# Edge slope in shadow printing with a leaky, phase-shifting absorber

**Premises and conventions.** A monochromatic plane wave of unit intensity falls normally on a mask in the plane $z=0$ and travels towards $+z$. The scalar field is $U=u(x,z)\,e^{i(kz-\omega t')}$, with time $t'$, $k=2\pi/\lambda$, and $\lambda$ the wavelength in the gap. The intensity is $I=|u|^2$.

The mask is treated as thin, with one straight edge at $x=0$. It multiplies the incident field by

- $1$ for $x>0$ (clear side),
- $\tau=t\,e^{i\phi}$ for $x<0$ (absorber), with $0<t<1$.

The phase $\phi$ is measured relative to the clear side. It is positive when the absorber adds phase in the same sense as extra travel along $+z$. The image is taken in the plane $z=g$, without reflections between that plane and the mask. Square roots of $i$ mean $\sqrt i=e^{i\pi/4}$.

## Problem 1: The propagation kernel

Find the paraxial equation for $u$. Show that

$$K(x,z)=\frac{1}{\sqrt{i\lambda z}}\,e^{i\pi x^2/(\lambda z)}$$

solves it and has unit area in $x$.

**Solution.** Inserting $U$ into the Helmholtz equation $\partial_x^2U+\partial_z^2U+k^2U=0$ gives

$$\partial_z^2u+2ik\,\partial_zu+\partial_x^2u=0 .$$

The paraxial premise is that $\partial_z^2u$ is dropped. What remains is

$$\partial_zu=\frac{i}{2k}\,\partial_x^2u=\frac{i\lambda}{4\pi}\,\partial_x^2u .$$

Differentiating $K$ gives

$$\partial_zK=\left(-\frac{i\pi x^2}{\lambda z^2}-\frac1{2z}\right)K,\qquad
\partial_x^2K=\left(-\frac{4\pi^2x^2}{\lambda^2z^2}+\frac{2\pi i}{\lambda z}\right)K .$$

Multiplying the second expression by $i\lambda/(4\pi)$ reproduces the first, so $K$ is a solution.

For the area, set $w=x\sqrt{2/(\lambda z)}$. Then

$$\int_{-\infty}^{\infty}K\,dx=\frac{1}{\sqrt{2i}}\int_{-\infty}^{\infty}e^{i\pi w^2/2}\,dw .$$

Turn the path for positive $w$ to $w=e^{i\pi/4}r$. On the closing arc of radius $\rho$ and angle $0\le\theta\le\pi/4$, the inequality $\sin2\theta\ge4\theta/\pi$ bounds the contribution by

$$\rho\int_0^{\pi/4}e^{-2\rho^2\theta}\,d\theta<\frac1{2\rho},$$

which vanishes as $\rho\to\infty$. Hence

$$\int_0^\infty e^{i\pi w^2/2}\,dw=e^{i\pi/4}\int_0^\infty e^{-\pi r^2/2}\,dr=\frac{e^{i\pi/4}}{\sqrt2}.$$

The integrand is even in $w$, so the full integral is $\sqrt2\,e^{i\pi/4}=\sqrt{2i}$, and the area of $K$ is 1.

## Problem 2: The field behind the edge

Superpose kernels from all points of the mask and express the field at $z=g$ through one function of a scaled position.

**Solution.** The superposition is

$$u(x)=\int_0^\infty K(x-x',g)\,dx'+\tau\int_{-\infty}^0K(x-x',g)\,dx' .$$

Define

$$s=x\sqrt{\frac{2}{\lambda g}},\qquad
G(s)=\frac{e^{-i\pi/4}}{\sqrt2}\int_{-\infty}^{s}e^{i\pi w^2/2}\,dw .$$

With $w=(x-x')\sqrt{2/(\lambda g)}$, the clear side $x'>0$ corresponds to $w<s$. The first integral is therefore $G(s)$. The two integrals add to the unit area of $K$, so the second is $1-G(s)$. The field is

$$u(x)=\tau+(1-\tau)\,G(s).$$

Problem 1 supplies three values: $G(-\infty)=0$, $G(0)=1/2$ and $G(\infty)=1$. For $g\to0$ at fixed $x\ne0$, $s$ tends to $+\infty$ on the clear side and to $-\infty$ under the absorber. The field then returns to $1$ and $\tau$, the values set by the mask.

## Problem 3: Intensity below the edge

Find $I(0)$ and its value for an opaque absorber.

**Solution.** With $G(0)=1/2$,

$$u(0)=\frac{1+\tau}{2}.$$

The edge field is the mean of the two mask transmissions. Its squared magnitude is

$$\boxed{I(0)=\frac{1+t^2+2t\cos\phi}{4}}$$

For $t\to0$ this becomes $1/4$. The gap has dropped out: at $x=0$ each half of the mask contributes half of its own transmission at any $g$ within the premises.

## Problem 4: Slope below the edge

Find $dI/dx$ at $x=0$, and explain why $\cos\phi$ is absent from it.

**Solution.** The derivative of $G$ at the origin is $G'(0)=e^{-i\pi/4}/\sqrt2$. The chain rule adds the factor $\sqrt{2/(\lambda g)}$, so

$$u'(0)=\frac{(1-\tau)\,e^{-i\pi/4}}{\sqrt{\lambda g}} .$$

From $I=u^*u$ follows $dI/dx=2\,\mathrm{Re}(u^*u')$, and therefore

$$\left.\frac{dI}{dx}\right|_0=\frac{1}{\sqrt{\lambda g}}\,\mathrm{Re}\!\left[(1+\tau^*)(1-\tau)\,e^{-i\pi/4}\right].$$

The product of the brackets is

$$(1+\tau^*)(1-\tau)=1-t^2+\tau^*-\tau=1-t^2-2it\sin\phi .$$

The interference terms $\tau^*$ and $-\tau$ have opposite real parts, which removes $\cos\phi$. Their imaginary parts add. The diffraction factor $e^{-i\pi/4}=(1-i)/\sqrt2$ turns this imaginary part into a real contribution:

$$\mathrm{Re}\!\left[(1-t^2-2it\sin\phi)\frac{1-i}{\sqrt2}\right]=\frac{1-t^2-2t\sin\phi}{\sqrt2}.$$

The result is

$$\boxed{\left.\frac{dI}{dx}\right|_0=\frac{1-t^2-2t\sin\phi}{\sqrt{2\lambda g}}}$$

A positive value means that intensity rises towards the clear side.

The sign of the sine term belongs to the stated definition of $\phi$. If fields are written with $e^{+i\omega t'}$ instead, every complex amplitude is replaced by its conjugate. The same absorber then has transmission $t\,e^{-i\phi}$, and the intensity and slope are unchanged.

## Problem 5: The phase of greatest slope

For fixed $t$, find the phases of greatest and least slope. When does a leaky absorber give a greater slope towards the clear side than an opaque one?

**Solution.** The phase enters through $-2t\sin\phi$, and $t>0$. The slope is greatest at $\sin\phi=-1$:

$$\phi=-\frac{\pi}{2},\qquad
\left.\frac{dI}{dx}\right|_0=\frac{1+2t-t^2}{\sqrt{2\lambda g}} .$$

It is least at $\phi=+\pi/2$, where the numerator is $1-2t-t^2$. That numerator reaches zero at $t=\sqrt2-1$ and is negative for larger $t$. Since $1-t^2>0$, the slope at $\phi=-\pi/2$ is also the greatest in magnitude.

An opaque absorber has slope $1/\sqrt{2\lambda g}$. The leaky one has a greater slope towards the clear side when $1-t^2-2t\sin\phi>1$, which means

$$\sin\phi<-\frac t2 .$$

At $\phi=0$ and at $\phi=\pi$ this condition fails, and both phases give the same numerator $1-t^2$. A half-wave shift thus lowers the edge intensity to $(1-t)^2/4$ without raising the slope above the opaque value.

If the phase comes from an extra optical path $\Delta$ in the absorber region, then $\phi=2\pi\Delta/\lambda$, with $\lambda$ the vacuum wavelength when the gap has refractive index 1. Adding $2\pi$ to $\phi$ changes nothing, so the best phase corresponds to $\Delta=3\lambda/4$ or, equally, to a path shorter by $\lambda/4$.

## Problem 6: Slope relative to the edge intensity

A contour of constant exposure lies at $x=0$ at the nominal dose. Find its shift when the dose changes by a small fraction $\delta$, and the phase that makes this shift smallest for fixed $t$.

**Solution.** Exposure is dose times $I$. On the shifted contour $(1+\delta)\,I(x)=I(0)$. To first order in $\delta$, for a nonzero slope,

$$\delta x=-\frac{\delta}{Q},\qquad
Q=\frac1{I(0)}\left.\frac{dI}{dx}\right|_0=\frac{4\,(1-t^2-2t\sin\phi)}{(1+t^2+2t\cos\phi)\sqrt{2\lambda g}} .$$

The smallest shift needs the greatest $|Q|$, not the greatest slope. To find it, use $Q=2\,\mathrm{Re}(u'/u)$ at $x=0$:

$$Q=\frac{4}{\sqrt{\lambda g}}\,\mathrm{Re}\!\left[e^{-i\pi/4}\,q\right],\qquad q=\frac{1-\tau}{1+\tau}.$$

Solving for $\tau$ gives $\tau=(1-q)/(1+q)$. The condition $|\tau|=t$ then reads $|1-q|^2=t^2|1+q|^2$, which is a circle in the complex $q$ plane:

$$|q-a|=b,\qquad a=\frac{1+t^2}{1-t^2},\qquad b=\frac{2t}{1-t^2}.$$

The real part of $e^{-i\pi/4}q$ ranges from $a/\sqrt2-b$ to $a/\sqrt2+b$. Because $a>0$, the upper end has the greatest magnitude. It is reached at $q=a+b\,e^{i\pi/4}$, so

$$Q_{\max}=\frac{4\,(1+t^2+2\sqrt2\,t)}{(1-t^2)\sqrt{2\lambda g}} .$$

The phase of $\tau$ is that of $(1-q)(1+q^*)=1-|q|^2-2i\,\mathrm{Im}\,q$. With $a^2=1+b^2$, this equals $-\sqrt2\,b\,\left[(a+\sqrt2\,b)+i\right]$. Both parts are negative, hence

$$\phi_Q=-\pi+\arctan\frac{1-t^2}{1+t^2+2\sqrt2\,t} .$$

For $0<t<1$ the argument of the arctangent lies between 0 and 1, so $\phi_Q$ lies between $-\pi$ and $-3\pi/4$. The phase of greatest $|Q|$ therefore differs from the phase $-\pi/2$ of greatest slope.

## Problem 7: A thin leaky metal absorber at a proximity gap

A model mask stands in for thin, leaky chromium. The vacuum wavelength is 436 nm, the gap is 20 µm, and the gap has refractive index 1. The absorber has an assumed amplitude transmission $t=$ 0.2 and an assumed phase $\phi=$ 40°. Find its edge intensity, slope and contour shift for a dose increase of 5 %. Compare other phases at the same $t$.

**Solution.** The results below belong to this model and are not measured properties of chromium. The assumed amplitude transmission corresponds to an intensity leakage of $t^2=$ 4 %.

The length in the slope formula is $\sqrt{2\lambda g}=$ 4.18 µm. An opaque absorber therefore has an edge slope of 0.239 µm⁻¹, in units of the clear-field intensity.

For the assumed film, the slope numerator $1-t^2-2t\sin\phi$ is 0.703. Multiplying by the opaque slope gives 0.168 µm⁻¹. The edge intensity is 0.337, so $Q=$ 0.500 µm⁻¹. The dose increase moves the contour by 100 nm towards the absorber side.

The same three formulas give the table. The last column is the distance moved towards the absorber side, to first order in the dose change.

| Absorber | $I(0)$ | Slope (µm⁻¹) | $Q$ (µm⁻¹) | Contour shift (nm) |
|---|---:|---:|---:|---:|
| Opaque, $t=0$ | 0.250 | 0.239 | 0.958 | 52.2 |
| Leaky, $\phi=$ 40° | 0.337 | 0.168 | 0.500 | 100 |
| Leaky, $\phi=0$ | 0.360 | 0.230 | 0.639 | 78.3 |
| Leaky, $\phi=+\pi/2$ | 0.260 | 0.134 | 0.516 | 96.9 |
| Leaky, $\phi=\pi$ | 0.160 | 0.230 | 1.44 | 34.8 |
| Leaky, $\phi=-\pi/2$ | 0.260 | 0.326 | 1.25 | 39.9 |
| Leaky, $\phi=\phi_Q=$ −149° | 0.174 | 0.279 | 1.60 | 31.2 |

The assumed film has a positive $\sin\phi$. It fails the condition $\sin\phi<-t/2$, and its slope is smaller than the opaque one. At $\phi=-\pi/2$ the same leakage raises the slope to 1.36 times the opaque value.

The slope and $Q$ peak at different phases, the slope at $-\pi/2$ and $Q$ at $\phi_Q$, where its gain over the opaque absorber is the larger of the two. Both are plotted against $\phi$ at fixed $t=$ 0.2, each divided by its value for an opaque absorber, so that the wavelength and the gap drop out.

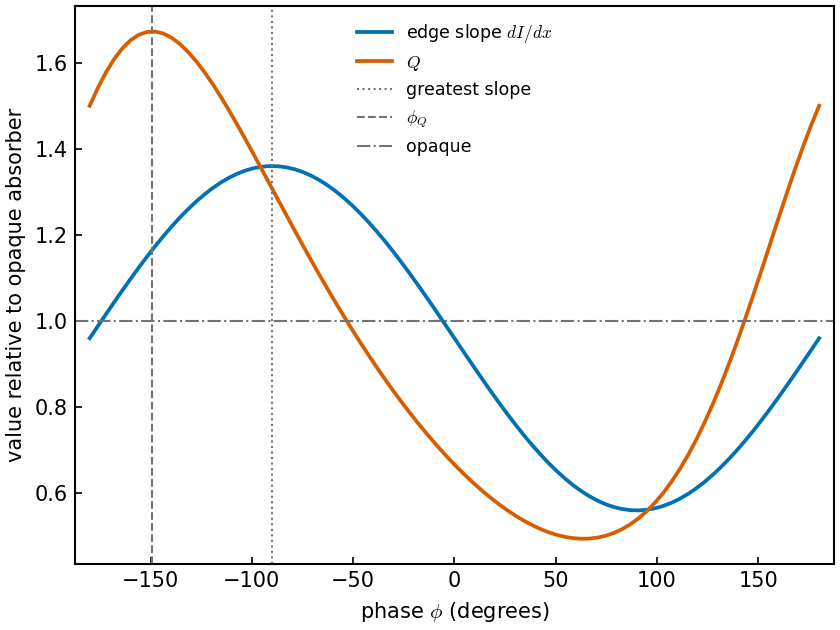

The two phases $\pm\pi/2$ have equal edge intensities but different slopes. A measurement of $I(0)$ alone therefore cannot tell the steepest edge from the least steep one.

If the phase is set by optical path at fixed $t$, the smallest positive extra path that gives the greatest slope is $3\lambda/4=$ 327 nm. Starting from the assumed phase, the smallest path to be added is

$$\left(\frac34-\frac{\phi}{2\pi}\right)\lambda ,$$

which is 279 nm. If the smallest contour shift under a dose change is the aim instead, the target is $\phi_Q$.